**Student:** For a flash G = G₀ exp(−t/τ_f) with τ_f > τ, you say the steady-state analysis of a silicon wafer gives 1/τ_app = 1/τ − 1/τ_f, and the transient analysis gives τ_f. Neither result remembers when the flash began. Why not?

**Lecturer:** Because they assume that the start-up has died out. First, the other premises: Δn = Δp is uniform across the thickness W, and the mobilities and τ are constant. With Δσ the excess sheet conductance and G the generation rate per volume,

Δn = Δσ/[q W (μₙ + μₚ)],
dΔn/dt = G − Δn/τ.

Solving the second line for the lifetime gives the generalised form

τ_eff = Δn/(G − dΔn/dt) = τ.

The steady-state analysis drops the derivative, τ_ss = Δn/G. The transient analysis drops G, τ_tr = −Δn/(dΔn/dt).

**Student:** I see no assumption about start-up there.

**Lecturer:** It enters when we insert a solution for Δn. The trial Δn = A exp(−t/τ_f) requires A = G₀/k, with k = 1/τ − 1/τ_f. That solution alone gives τ_ss = 1/k = τ_app and τ_tr = τ_f. The relative error of τ_app is τ/(τ_f − τ), or τ/τ_f to first order in that ratio.

**Student:** But at t = 0 your solution already has carriers: Δn = G₀/k.

**Lecturer:** Right. Let the flash switch on abruptly at t = 0 with Δn(0) = 0. We must then add a solution of the equation without G:

Δn = (G₀/k)[exp(−t/τ_f) − exp(−t/τ)].

**Student:** The added term decays with τ. Isn't τ then the time scale for forgetting the start?

**Lecturer:** No, because the flash term shrinks too. What counts is their ratio, x = exp(−kt), which decays with τ_app, and τ_app is longer than τ. Inserting Δn gives

τ_ss = τ_app (1 − x),
τ_tr = τ_f (1 − x)/(1 − x τ_f/τ) ≈ τ_f [1 + (τ_f/τ − 1)x],

the last step to first order in x. So the relative corrections are −x and +(τ_f/τ − 1)x.

**Student:** Does that matter for τ = 0.5 ms and τ_f = 2 ms?

**Lecturer:** Take a reading at t = 2 ms. Then τ_app = 0.667 ms and x = 0.0498. The steady-state value drops by 5.0%, to 0.633 ms. The transient value rises by 14.9% in first order, and by 18.7% with the full expression, to 2.37 ms.

**Student:** So the leftover start-up moves τ_ss closer to the true τ. Why not read earlier still?

**Lecturer:** You can go too far. τ_ss equals τ when x = τ/τ_f, at t = ln(τ_f/τ)/k = 0.924 ms. There Δn peaks, so the dropped derivative is zero. Since τ_ss grows with t, any earlier reading falls below τ. At the peak, τ_tr diverges.

The reading time t runs along the horizontal axis of this plot of τ_ss, with τ = 0.5 ms and τ_f = 2 ms held fixed. The curve rises from zero, crosses the true τ at the peak of Δn, and then levels off towards τ_app.

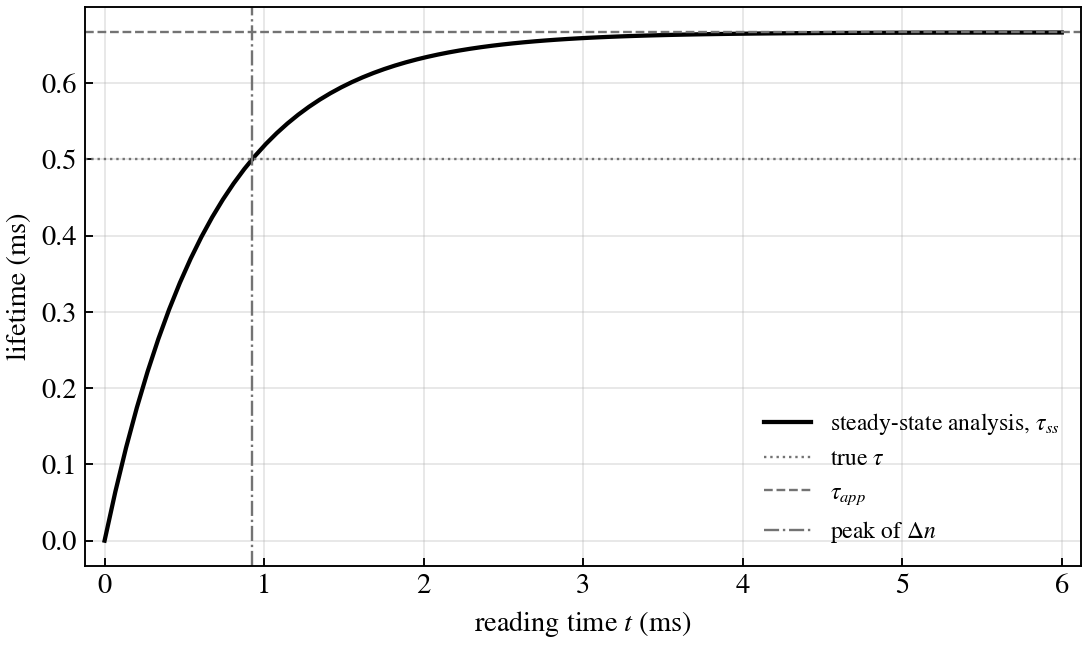

**Student:** And the generalised formula?

**Lecturer:** It needs no correction for start-up. It came from the rate equation before any solution was chosen, so under the same premises it returns τ for every t > 0.